# Positivity of quantum Brownian motion and its minimal Lindblad completion

## Model and conventions

An oscillator of mass $M$ and angular frequency $\omega>0$ has the Hamiltonian $H=p^2/2M+M\omega^2q^2/2$, with $[q,p]=i\hbar$. Its density matrix $\rho$ is taken to obey the master equation

$$
\begin{aligned}
\dot\rho={}&-\frac{i}{\hbar}[H,\rho]-\frac{i\gamma}{2\hbar}[q,\{p,\rho\}]-\frac{D_{pp}}{\hbar^2}[q,[q,\rho]]-\frac{D_{qq}}{\hbar^2}[p,[p,\rho]]\\
&+\frac{D_{qp}}{\hbar^2}\big([q,[p,\rho]]+[p,[q,\rho]]\big).
\end{aligned}\tag{1}
$$

Square brackets are commutators, curly brackets are anticommutators, and $\langle O\rangle=\mathrm{Tr}(O\rho)$. The friction rate $\gamma>0$ is constant. The real, constant diffusion coefficients form the symmetric matrix

$$
D=\begin{pmatrix}D_{qq}&D_{qp}\\D_{qp}&D_{pp}\end{pmatrix}.
$$

Equation (1) preserves the trace and Hermiticity of $\rho$. A physical state must also be *positive*: its eigenvalues are probabilities, so none may be negative. All states are taken to have finite second moments.

## Problem 1: Means and variances

Find the equations of motion for the means and for the covariances $\sigma_{qq}=\langle q^2\rangle-\langle q\rangle^2$, $\sigma_{pp}=\langle p^2\rangle-\langle p\rangle^2$ and $\sigma_{qp}=\tfrac12\langle\{q,p\}\rangle-\langle q\rangle\langle p\rangle$. Then find the rate of change of $\Delta=\sigma_{qq}\sigma_{pp}-\sigma_{qp}^2$.

**Solution.** Multiply (1) by an observable $O$ and take the trace. The rule $\mathrm{Tr}(O[X,Y])=\mathrm{Tr}([O,X]Y)$ moves the commutators onto $O$:

$$
\begin{aligned}
\frac{d\langle O\rangle}{dt}={}&\frac{i}{\hbar}\langle[H,O]\rangle-\frac{i\gamma}{2\hbar}\langle\{[O,q],p\}\rangle-\frac{D_{pp}}{\hbar^2}\langle[[O,q],q]\rangle\\
&-\frac{D_{qq}}{\hbar^2}\langle[[O,p],p]\rangle+\frac{D_{qp}}{\hbar^2}\langle[[O,q],p]+[[O,p],q]\rangle .
\end{aligned}
$$

The choices $O=q$ and $O=p$ give

$$
\frac{d\langle q\rangle}{dt}=\frac{\langle p\rangle}{M},\qquad \frac{d\langle p\rangle}{dt}=-M\omega^2\langle q\rangle-\gamma\langle p\rangle. \tag{2}
$$

Thus $\gamma$ is the damping rate of the momentum, and we define the quality factor as $Q=\omega/\gamma$. The choices $O=q^2$, $p^2$ and $\tfrac12\{q,p\}$ give, after the means are subtracted,

$$
\begin{aligned}
\dot\sigma_{qq}&=2\sigma_{qp}/M+2D_{qq},\\
\dot\sigma_{pp}&=-2M\omega^2\sigma_{qp}-2\gamma\sigma_{pp}+2D_{pp},\\
\dot\sigma_{qp}&=\sigma_{pp}/M-M\omega^2\sigma_{qq}-\gamma\sigma_{qp}+2D_{qp}.
\end{aligned}\tag{3}
$$

For positive semidefinite $D$, these are also the covariance equations of a classical oscillator that obeys (2) with zero-mean white noises $\xi_q$ and $\xi_p$ added to $\dot q$ and $\dot p$. The correlations $\langle\xi_j(t)\xi_k(t')\rangle=2D_{jk}\,\delta(t-t')$, with $j,k\in\{q,p\}$, supply the terms $2D_{jk}$ in (3). The two noises then have the one-sided spectral densities $4D_{qq}$ and $4D_{pp}$.

In $\dot\Delta=\dot\sigma_{qq}\sigma_{pp}+\sigma_{qq}\dot\sigma_{pp}-2\sigma_{qp}\dot\sigma_{qp}$ the Hamiltonian terms cancel, which leaves

$$
\dot\Delta=-2\gamma\Delta+2W,\qquad W=D_{pp}\sigma_{qq}+D_{qq}\sigma_{pp}-2D_{qp}\sigma_{qp}. \tag{4}
$$

## Problem 2: How much diffusion does positivity require?

Every positive state satisfies the Robertson–Schrödinger uncertainty relation

$$
\Delta\ge\hbar^2/4. \tag{5}
$$

Use the pure states $\psi(q)\propto\exp(-q^2/4s+ibq^2/2\hbar)$, with $s>0$ and $b$ real, to find a condition on $D$ that is necessary for (1) to preserve positivity.

**Solution.** Gaussian integration gives

$$
\sigma_{qq}=s,\qquad \sigma_{qp}=bs,\qquad \sigma_{pp}=\frac{\hbar^2}{4s}+b^2s .
$$

Each of these states has $\Delta=\hbar^2/4$, so $\Delta$ must not decrease initially. By (4), this requires $W\ge\hbar^2\gamma/4$ for all $s$ and $b$, where

$$
W=s\,(D_{pp}-2bD_{qp}+b^2D_{qq})+\frac{\hbar^2D_{qq}}{4s}.
$$

As $s\to0$, $W$ tends to $-\infty$ if $D_{qq}<0$ and to zero if $D_{qq}=0$. Hence $D_{qq}>0$, and we can complete the square in $b$:

$$
W=sD_{qq}\left(b-\frac{D_{qp}}{D_{qq}}\right)^2+\frac{s\det D}{D_{qq}}+\frac{\hbar^2D_{qq}}{4s}.
$$

Choose $b=D_{qp}/D_{qq}$ to remove the first term. The limit $s\to\infty$ then shows in the same way that $\det D>0$, and therefore $D_{pp}>0$. The remaining two terms have their smallest sum, $\hbar\sqrt{\det D}$, at $s=\hbar D_{qq}/(2\sqrt{\det D})$. Requiring this minimum to reach $\hbar^2\gamma/4$ gives the **positivity bound**

$$
\boxed{D_{pp}>0,\qquad D_{pp}D_{qq}-D_{qp}^2\ge\frac{\hbar^2\gamma^2}{16}.} \tag{6}
$$

If (6) fails, some pure state evolves into an operator that violates (5) and so has a negative eigenvalue.

## Problem 3: The bound is also sufficient

A master equation has *Lindblad form* if it can be written with a Hermitian $H'$ and jump operators $J_n$ as

$$
\dot\rho=-\frac{i}{\hbar}[H',\rho]+\sum_n\left(J_n\rho J_n^\dagger-\tfrac12\{J_n^\dagger J_n,\rho\}\right). \tag{7}
$$

We take $H'$ quadratic and the $J_n$ linear in $q$ and $p$. By Lindblad's theorem such an equation generates a completely positive evolution: it preserves positivity even when the oscillator is entangled with another system. Show that (1) has this form if and only if (6) holds.

**Solution.** Expand the friction term and split $qp$ and $pq$ into symmetric and antisymmetric parts:

$$
[q,\{p,\rho\}]=\tfrac12[\{q,p\},\rho]+q\rho p-p\rho q+\tfrac12\{[q,p],\rho\}.
$$

The first term is a commutator with $\rho$ and joins the Hamiltonian. The diffusion terms follow from

$$
[X,[Y,\rho]]+[Y,[X,\rho]]=\{\{X,Y\},\rho\}-2X\rho Y-2Y\rho X .
$$

With $F_1=q$ and $F_2=p$, equation (1) becomes

$$
\dot\rho=-\frac{i}{\hbar}[H',\rho]+\sum_{j,k}K_{jk}\left(F_j\rho F_k-\tfrac12\{F_kF_j,\rho\}\right),
$$

where

$$
H'=H+\frac{\gamma}{4}\{q,p\},\qquad
K=\frac{2}{\hbar^2}\begin{pmatrix}D_{pp}&-D_{qp}-i\hbar\gamma/4\\-D_{qp}+i\hbar\gamma/4&D_{qq}\end{pmatrix}. \tag{8}
$$

The matrix $K$ is Hermitian, with determinant

$$
\det K=\frac{4}{\hbar^4}\left(D_{pp}D_{qq}-D_{qp}^2-\frac{\hbar^2\gamma^2}{16}\right).
$$

Under (6), $K_{11}>0$ and $\det K\ge0$, so both eigenvalues $\kappa_n$ are non-negative. With orthonormal eigenvectors $v_n$ we have $K=\sum_n\kappa_nv_nv_n^\dagger$, and the operators $J_n=\sqrt{\kappa_n}\,(v_{n1}q+v_{n2}p)$ give (7).

Conversely, Lindblad form implies positivity, which implies (6) by Problem 2. For equation (1), Lindblad form, preservation of positivity and the bound (6) are therefore equivalent.

## Problem 4: The minimal completion

For a bath at temperature $T>0$, the Caldeira–Leggett equation is (1) with $D_{pp}=M\gamma k_BT$ and $D_{qq}=D_{qp}=0$. Find pure states for which it violates positivity. Then, keeping $D_{pp}$ and $D_{qp}$, find the smallest $D_{qq}$ that gives Lindblad form, and the resulting jump operator.

**Solution.** Here $\det D=0$, so (6) fails at every temperature. Take the states of Problem 2 with $b=0$, and write $s=us_*$ with $s_*=\hbar^2/(4Mk_BT)$. Equation (4) gives

$$
\dot\Delta(0)=\frac{\hbar^2\gamma}{2}(u-1).
$$

Each such state with a variance below $s_*$ loses positivity immediately.

The smallest admissible $D_{qq}$ turns (6) into an equality:

$$
\boxed{D_{qq}=\frac{\hbar^2\gamma}{16Mk_BT}.} \tag{9}
$$

Now $\det K=0$, so $K$ has rank one. It factors as $K=ww^\dagger$, with $w_1=\sqrt{2M\gamma k_BT}/\hbar$ and $w_2=i\hbar w_1/(4Mk_BT)$. The completed equation is (7) with $H'$ from (8) and the **single jump operator**

$$
\boxed{J=\frac{\sqrt{2M\gamma k_BT}}{\hbar}\left(q+\frac{i\hbar}{4Mk_BT}\,p\right).} \tag{10}
$$

The mean motion is unchanged, because (2) contains no diffusion coefficient. For the same initial states, the completed equation gives

$$
\dot\Delta(0)=\frac{\hbar^2\gamma}{2}\left(u-1+\frac{1}{4u}\right)=\frac{\hbar^2\gamma}{2}\,\frac{(2u-1)^2}{4u}\ge0 .
$$

This rate vanishes at $u=1/2$, so any smaller $D_{qq}$ would let the state with $s=s_*/2$ violate (5).

## Problem 5: The stationary noise

Find the stationary covariances with and without the completion, in terms of $x=\hbar\omega/k_BT$. Compare them with the Gibbs state of $H$.

**Solution.** Setting the derivatives in (3) to zero, with $D_{qp}=0$, gives in turn

$$
\sigma_{qp}=-MD_{qq},\qquad \sigma_{pp}=\frac{D_{pp}+M^2\omega^2D_{qq}}{\gamma},\qquad M\omega^2\sigma_{qq}=\frac{\sigma_{pp}}{M}+\gamma MD_{qq}.
$$

For $D_{qq}=0$ this is classical equipartition, $\sigma_{pp}/M=M\omega^2\sigma_{qq}=k_BT$. Then $\Delta=\hbar^2/x^2$, which violates (5) when $x>2$.

With (9) instead,

$$
\begin{aligned}
\frac{\sigma_{pp}}{M}&=k_BT\left(1+\frac{x^2}{16}\right),\qquad \sigma_{qp}=-\frac{\hbar x}{16Q},\\
M\omega^2\sigma_{qq}&=k_BT\left[1+\frac{x^2}{16}\left(1+\frac1{Q^2}\right)\right].
\end{aligned}\tag{11}
$$

These values satisfy (5) at every temperature, since

$$
\Delta-\frac{\hbar^2}{4}=\hbar^2\left[\left(\frac1x-\frac{x}{16}\right)^2+\frac{1}{16Q^2}\right].
$$

The Gibbs state of $H$ has $\sigma_{qp}=0$ and

$$
\frac{\sigma_{pp}}{M}=\frac{\hbar\omega}{2}\coth\frac x2=k_BT\left(1+\frac{x^2}{12}+O(x^4)\right).
$$

The completed equation therefore has a stationary state different from this Gibbs state. Its $x^2$ term in $\sigma_{pp}$ is three quarters of the Gibbs term.

## Problem 6: An LC resonator

A parallel LC resonator with shunt resistance $R$ has $\omega/2\pi=$ 5 GHz and $Q=$ 10, and its resistor is at $T=$ 1 K. Model it by (1), with an assumed capacitance $C=$ 1 pF.

(a) Find the diffusion coefficients and the jump operator of the minimal completion.

(b) Find the change in the stationary voltage noise.

(c) Follow $\Delta(t)$ from the state with $s=s_*/2$ and $b=0$, with and without the completion.

**Solution.** (a) Let $q$ be the inductor flux and $p$ the capacitor charge. Kirchhoff's laws read $\dot q=p/C$ and $\dot p=-q/L-p/RC$. Comparison with (2) gives $M=C$, $\omega^2=1/LC$ and $\gamma=1/RC$. Equation (10) becomes $J\propto q+iZ_Jp$, where $Z_J$ is an impedance.

| Quantity | Formula | Value |
|---|---|---|
| Friction rate | $\gamma=\omega/Q$ | 3.14 × 10⁹ s⁻¹ |
| Energy ratio | $x=\hbar\omega/k_BT$ | 0.240 |
| Inductance | $L=1/\omega^2C$ | 1.01 nH |
| Resistance | $R=Q/\omega C$ | 318 Ω |
| Charge diffusion | $D_{pp}=k_BT/R$ | 4.34 × 10⁻²⁶ A² s |
| Flux diffusion | $D_{qq}=\hbar^2/(16RC^2k_BT)$ | 1.58 × 10⁻²⁵ V² s |
| Jump impedance | $Z_J=\hbar/(4Ck_BT)$ | 1.91 Ω |

The last five rows depend on the assumed capacitance and are values of the model. By Problem 1, $D_{pp}$ represents the Johnson current noise $4k_BT/R$. The completion acts in (3) as an added voltage noise in series with the inductor, of one-sided density $4D_{qq}=$ 6.33 × 10⁻²⁵ V²/Hz.

(b) The voltage is $p/C$, so (11) gives it the variance $(k_BT/C)(1+x^2/16)$. The completion raises the $k_BT/C$ noise power by 0.360 %, against 0.479 % for the Gibbs state of $H$. The flux variance rises by 0.363 %. These percentages are independent of $C$.

(c) The ground state has the flux variance $s_0=\hbar/(2C\omega)$, so $s_*/s_0=x/2$. Without the completion, the states of Problem 4 lose positivity when their flux is squeezed by more than 9.21 dB below $s_0$. The chosen state, with $s/s_0=x/4$, is squeezed by 12.2 dB.

Arrange the covariances in a symmetric matrix $\sigma$, ordered like $D$. Equations (3) then read

$$
\dot\sigma=A\sigma+\sigma A^{\mathsf T}+2D,\qquad A=\begin{pmatrix}0&1/C\\-C\omega^2&-\gamma\end{pmatrix}.
$$

With the appropriate stationary matrix $\sigma_\infty$ from Problem 5, the solution is

$$
\sigma(t)=\sigma_\infty+G\,[\sigma(0)-\sigma_\infty]\,G^{\mathsf T},\qquad G=e^{At}.
$$

Because $(A+\tfrac{\gamma}{2}\mathbb 1)^2=-\Omega^2\mathbb 1$, with $\Omega^2=\omega^2-\gamma^2/4$, the exponential is

$$
G=e^{-\gamma t/2}\left[\mathbb 1\cos\Omega t+\left(A+\tfrac{\gamma}{2}\mathbb 1\right)\frac{\sin\Omega t}{\Omega}\right].
$$

Measuring flux in units of $\sqrt{s_0}$ and charge in units of $C\omega\sqrt{s_0}$ removes $C$ from these equations. The ratio $4\Delta/\hbar^2$, which starts at 1 and must not fall below 1, thus depends only on $x$, $Q$ and $\omega t$.

| Time (ps) | $4\Delta/\hbar^2$ with $D_{qq}=0$ | $4\Delta/\hbar^2$ with (9) |
|---|---|---|
| 1 | 0.9972 | 1.0003 |
| 2 | 0.9960 | 1.0023 |
| 3 | 0.9983 | 1.0076 |
| 5 | 1.0196 | 1.0349 |

Without the completion, the ratio falls to 0.9960 at 1.91 ps and regains 1 at 3.32 ps. During this interval $\rho$ has a negative eigenvalue, although $x<2$ and the stationary covariances satisfy (5). With the flux diffusion (9), the resonator's equation has Lindblad form, and every initial state remains positive at all times.

Time $t$ runs along the horizontal axis of the figure, which follows $4\Delta/\hbar^2$ from the state with $s=s_*/2$ and $b=0$, at $\omega/2\pi=$ 5 GHz, $Q=$ 10 and $T=$ 1 K. With $D_{qq}=0$ the curve starts with slope $-\gamma$ and stays below the bound (5) until 3.32 ps. With the flux diffusion (9) it starts with zero slope and then rises, so the completion is just large enough to remove the dip.

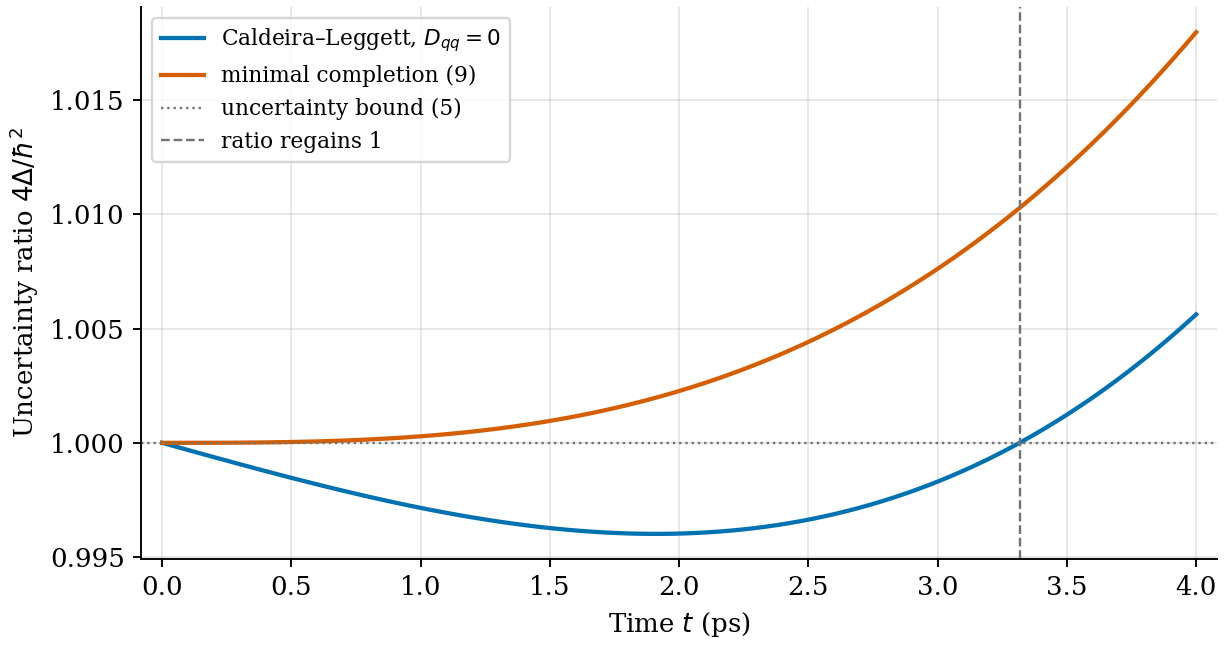

